# Applied-field test for a charged oxidant in silica

An oxide on silicon has thickness $L$ = 500 nm, temperature 1000 °C and a voltage of 10 V across it. The dissolved oxidant is neutral O$_2$. Would the flux differ if the oxidant were an ion, and by what factor?

To answer, place a model film beside the neutral one. Its oxidant is the ion O$_2^-$ with charge $q=-e$. The two films share $L$, the temperature, the voltage, the diffusivity $D$ and the entry concentration $C_0$.

**Conventions and premises**

- The coordinate $x$ runs from the entry face ($x=0$) to silicon ($x=L$). The field $E$ is positive when it points towards silicon.
- $V$ is the potential of the entry face relative to silicon, dropped across the oxide alone. The entry face is negative, so $V$ = −10 V, and the force on the ion points towards silicon.
- The state is steady. The entry concentration is $C(0)=C_0$, and silicon is a perfect sink, $C(L)=0$.
- $D$ and $C_0$ do not depend on the field, and mobility follows from $D$ by the Einstein relation.
- In the ion film, the oxidant ions are the sole charge inside the oxide. The permittivity $\varepsilon$ is uniform.
- The ion film has an assumed field strength of 0.03 V/nm at the silicon face. This datum specifies how much charge the model film holds.

The quantity to find is the flux factor

$$j=\frac{JL}{DC_0},$$

which is the flux $J$ divided by the flux of a neutral species with the same $D$, $C_0$ and $L$. Since it rests on an assumed face field, the ion film's factor is a result for the model.

## A wrong attempt: its answer is false

**W1.** The ion flux is the sum of diffusion and drift:

$$J=-D\frac{dC}{dx}+\frac{Dq}{kT}\,E\,C .$$

**W2.** The applied voltage sets the field, so $E=V/L$ at every $x$.

**W3.** With $u=qV/kT$, the equation has constant coefficients. Its solution with $C(0)=C_0$ and $C(L)=0$ is

$$\frac{C}{C_0}=\frac{1-e^{-u(1-x/L)}}{1-e^{-u}},\qquad j=\frac{u}{1-e^{-u}} .$$

**W4.** Here $u$ = 91.1, so $j$ = 91.1. The attempt concludes that the ion film passes 91.1 times the neutral flux. **This conclusion is wrong.**

## The symptom

Line W2 can be tested at the silicon face. A uniform field has the strength $|V|/L$ = 0.0200 V/nm everywhere, including at silicon. The ion film has 0.03 V/nm there.

The voltage fixes the average of the field, because

$$\frac1L\int_0^L E\,dx=\frac VL .$$

A face field stronger than this average means that the field is weaker somewhere else in the oxide. By Gauss's law, a field that changes with $x$ requires charge between the faces. The ions supply it.

## The faulty line

The faulty line is **W2**. It replaces the average field by the local field. That replacement requires $dE/dx=0$, whereas Gauss's law gives

$$\frac{dE}{dx}=\frac{qC}{\varepsilon}.$$

Line W1 is sound. The algebra of W3 is also sound for a uniform field, so its formula holds in the dilute limit $C_0\to0$ at fixed voltage. The fault is to carry that formula into a film whose own ions reshape the field.

## The mended derivation

### Step 1: the flux in any field

Use the scaled variables

$$s=\frac xL,\qquad c=\frac C{C_0},\qquad f=\frac{qEL}{kT},\qquad \Phi(s)=\int_0^s f\,ds' .$$

The scaled force $f$ is positive when it drives the ion towards silicon, whatever the sign of $q$. The voltage condition becomes $\Phi(1)=u$, and W1 becomes

$$-c'+fc=j .$$

Multiply by $e^{-\Phi}$. The left side is then a total derivative:

$$-\frac{d}{ds}\left(c\,e^{-\Phi}\right)=j\,e^{-\Phi}.$$

Integrate from $0$ to $1$ with $c(0)=1$, $c(1)=0$ and $\Phi(0)=0$:

$$j=\frac{1}{\displaystyle\int_0^1e^{-\Phi(s)}\,ds}. \tag{1}$$

Two cases follow at once.

- **Neutral O$_2$.** Here $q=0$, so $f=0$ and $\Phi=0$ in any field. Equation (1) gives $j=1$.
- **A uniform field.** Here $\Phi=us$, and equation (1) returns $u/(1-e^{-u})$. As $u\to0$ this tends to $1$.

Integrating from $s$ to $1$ instead gives the concentration,

$$c(s)=j\int_s^1e^{\Phi(s)-\Phi(t)}\,dt, \tag{2}$$

which is positive for $s<1$.

### Step 2: the field made by the ions

In scaled form, Gauss's law is

$$f'=\lambda c,\qquad \lambda=\frac{q^2C_0L^2}{\varepsilon kT}. \tag{3}$$

The charge enters as $q^2$, so $f$ rises towards silicon for ions of either sign.

### Step 3: the direction of the error

Equation (3) and the positive concentration give $\Phi''=f'>0$ for $s<1$. Thus $\Phi$ is strictly convex, and between its end values $0$ and $u$ it lies below the straight line $us$. Therefore

$$\int_0^1e^{-\Phi}ds>\int_0^1e^{-us}ds
\quad\Longrightarrow\quad
j<\frac{u}{1-e^{-u}} .$$

Under the stated premises, the uniform-field formula overstates the ion flux for every $\lambda>0$. The next steps find by how much.

### Step 4: reduction to a linear equation

Insert $c=f'/\lambda$ into the flux equation:

$$-f''+ff'=\lambda j .$$

One integration, with a constant $a$, gives

$$\frac{f^2}{2}-f'=\lambda js+a .$$

The substitution $f=-2w'/w$ turns the left side into $2w''/w$. Hence

$$w''=\frac{\lambda js+a}{2}\,w .$$

Now set

$$\beta=\left(\frac{\lambda j}{2}\right)^{1/3},\qquad z=\beta s+\frac{a}{2\beta^2},\qquad w(s)=W(z).$$

The equation becomes Airy's equation, $d^2W/dz^2=zW$. The entry face lies at $z_0=a/(2\beta^2)$ and silicon at $z_1=z_0+\beta$. From here on, a prime on $W$ means $d/dz$, so

$$f=-2\beta\frac{W'}{W},\qquad e^{-\Phi}=\left(\frac{W(z)}{W(z_0)}\right)^2. \tag{4}$$

### Step 5: the conditions at silicon

Let $f_1$ be the scaled force at silicon. The face field gives $f_1$ = 137. The sink requires $c(1)=0$, so $f'(1)=0$ and

$$\frac{f_1^2}{2}=\lambda j+a=2\beta^2z_1
\quad\Longrightarrow\quad
z_1=\left(\frac{f_1}{2\beta}\right)^2,\qquad \frac{W'(z_1)}{W(z_1)}=-\sqrt{z_1}.$$

The scale of $W$ cancels in equation (4), so choose $W(z_1)=1$. In terms of the Airy functions,

$$W(z)=A\,\mathrm{Ai}(z)-B\,\mathrm{Bi}(z),$$

$$B=\pi\left[\mathrm{Ai}'(z_1)+\sqrt{z_1}\,\mathrm{Ai}(z_1)\right],\qquad
A=\frac{1+B\,\mathrm{Bi}(z_1)}{\mathrm{Ai}(z_1)} .$$

The expression for $A$ enforces $W(z_1)=1$. The expression for $B$ enforces the slope, by the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$.

The voltage condition $\Phi(1)=u$ now reads

$$2\ln W(z_1-\beta)=u . \tag{5}$$

This is one equation for one unknown, $\beta$.

### Step 6: the flux in closed form

Airy's equation gives

$$\frac{d}{dz}\left(zW^2-W'^2\right)=W^2 .$$

The bracket vanishes at $z_1$, because $W'^2=z_1W^2$ there. With $r_0=W'(z_0)/W(z_0)$, equations (1) and (4) yield

$$\int_0^1e^{-\Phi}ds=\frac{r_0^2-z_0}{\beta},\qquad
\boxed{\,j=\frac{\beta}{r_0^2-z_0}\,} \tag{6}$$

The definition of $\beta$ then supplies $\lambda=2\beta^3/j$.

### Step 7: the numbers

A numerical solution of equation (5) gives the following values.

| Quantity | Value |
|---|---:|
| $u$ | 91.1 |
| $f_1$ | 137 |
| $\beta$ | 16.9 |
| $z_0$ | −0.443 |
| $z_1$ | 16.4 |
| $\lambda$ | 376 |
| $j$ | 25.5 |

Direct integration of $f$ across the oxide returns $u$, and direct integration in equation (1) returns the same $j$. At mid-thickness, equation (2) and Gauss's law (3) both give $c$ = 0.262. The solution therefore satisfies the voltage, flux and charge conditions together.

Field strength $|E|$ in the model film is plotted against depth $x$, for 500 nm of oxide at 1000 °C with 10 V across it and the assumed face field of 0.03 V/nm. It rises from 0.00346 V/nm at the entry face to the assumed value at silicon, whereas line W2 puts it at the average, 0.0200 V/nm, at every depth.

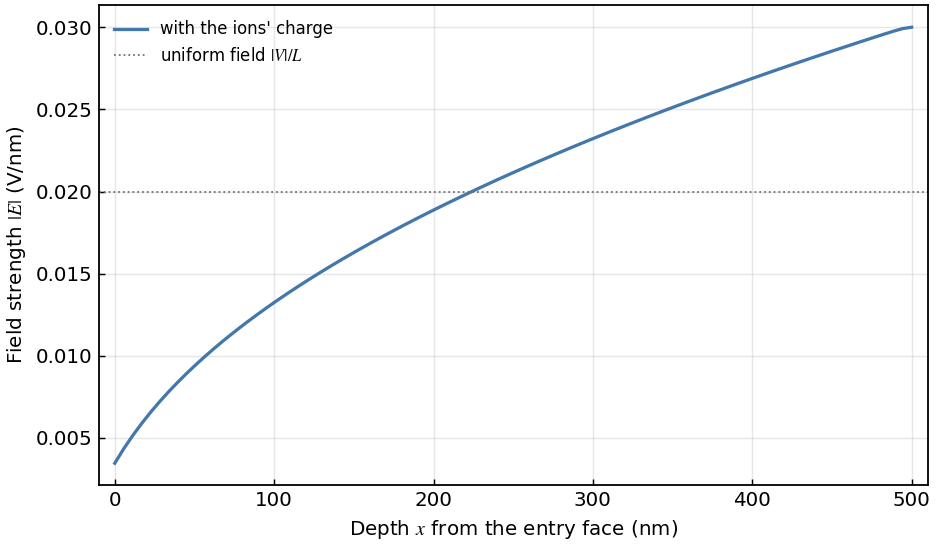

With an assumed relative permittivity of 4, the value of $\lambda$ corresponds to an entry concentration

$$C_0=\frac{\lambda\varepsilon kT}{q^2L^2},$$

which is 3.65 × 10¹⁶ cm$^{-3}$ in the model film.

## The size of the error

| Oxidant at 1000 °C, 500 nm and 10 V | Uniform-field factor | Factor with the ions' charge |
|---|---:|---:|
| Neutral O$_2$ | 1 | 1 |
| Model ion O$_2^-$ | 91.1 | 25.5 |

For neutral O$_2$ itself the error is zero: its flux equation contains no field, so a wrong field profile cannot alter its flux. The error sits in the ion film against which neutral O$_2$ is judged. There the wrong attempt overstates the flux by a factor of 3.57. The contrast between ion and neutral species is 25.5, and not 91.1.

The factor $j$ compares an ion with a neutral species. It is not the ratio of the ion's flux with voltage to its flux without. At $V=0$ and $\lambda>0$, the convex function $\Phi$ has both end values at zero and lies below zero between them. Equation (1) then gives $j<1$. At fixed $C_0$, the on/off ratio of the ion film is therefore larger than its factor $j$ under voltage. For neutral O$_2$, the on/off ratio is 1.

## A check to run before using a uniform field

Take the uniform-field profile of W3 and ask what field its own charge would make. By equation (3), the scaled force would rise between the faces by

$$\Delta f=\lambda\int_0^1c\,ds=\lambda\left(\frac1{1-e^{-u}}-\frac1u\right).$$

Uniformity requires $\Delta f/u$ to be small compared with 1. For the model film the ratio is 4.08. The profile of W3 thus implies a field change larger than the average field from which it was derived, so the attempt contradicts itself.

The same expression sets a concentration limit. Suppose that the field change implied by the uniform-field profile may be a fraction 0.01 of the average field. At the same thickness, temperature, voltage and assumed permittivity, the entry concentration must then not exceed 8.94 × 10¹³ cm$^{-3}$.

## Two exercises

**1. Neutral O$_2$ in the ion film's field.** A trace of neutral O$_2$ crosses the model film, where the field varies with depth. What is its flux factor?

*Solution.* With $q=0$, $\Phi=0$ at every depth, although $E$ varies. Equation (1) gives $j=1$.

**2. Reversed polarity in the dilute limit.** A singly charged oxidant is so dilute that the field is uniform. The voltage has magnitude 0.1 V and the temperature is 1000 °C. By what factor does the flux change between the driving and the opposing polarity?

*Solution.* Reversing the voltage changes $u$ to $-u$. The ratio of the two fluxes is

$$\frac{u/(1-e^{-u})}{-u/(1-e^{u})}=e^{u}.$$

Here $u$ = 0.911. The flux factor is 1.52 for the driving polarity and 0.613 for the opposing one, a ratio of 2.49. Neutral O$_2$ gives a ratio of 1.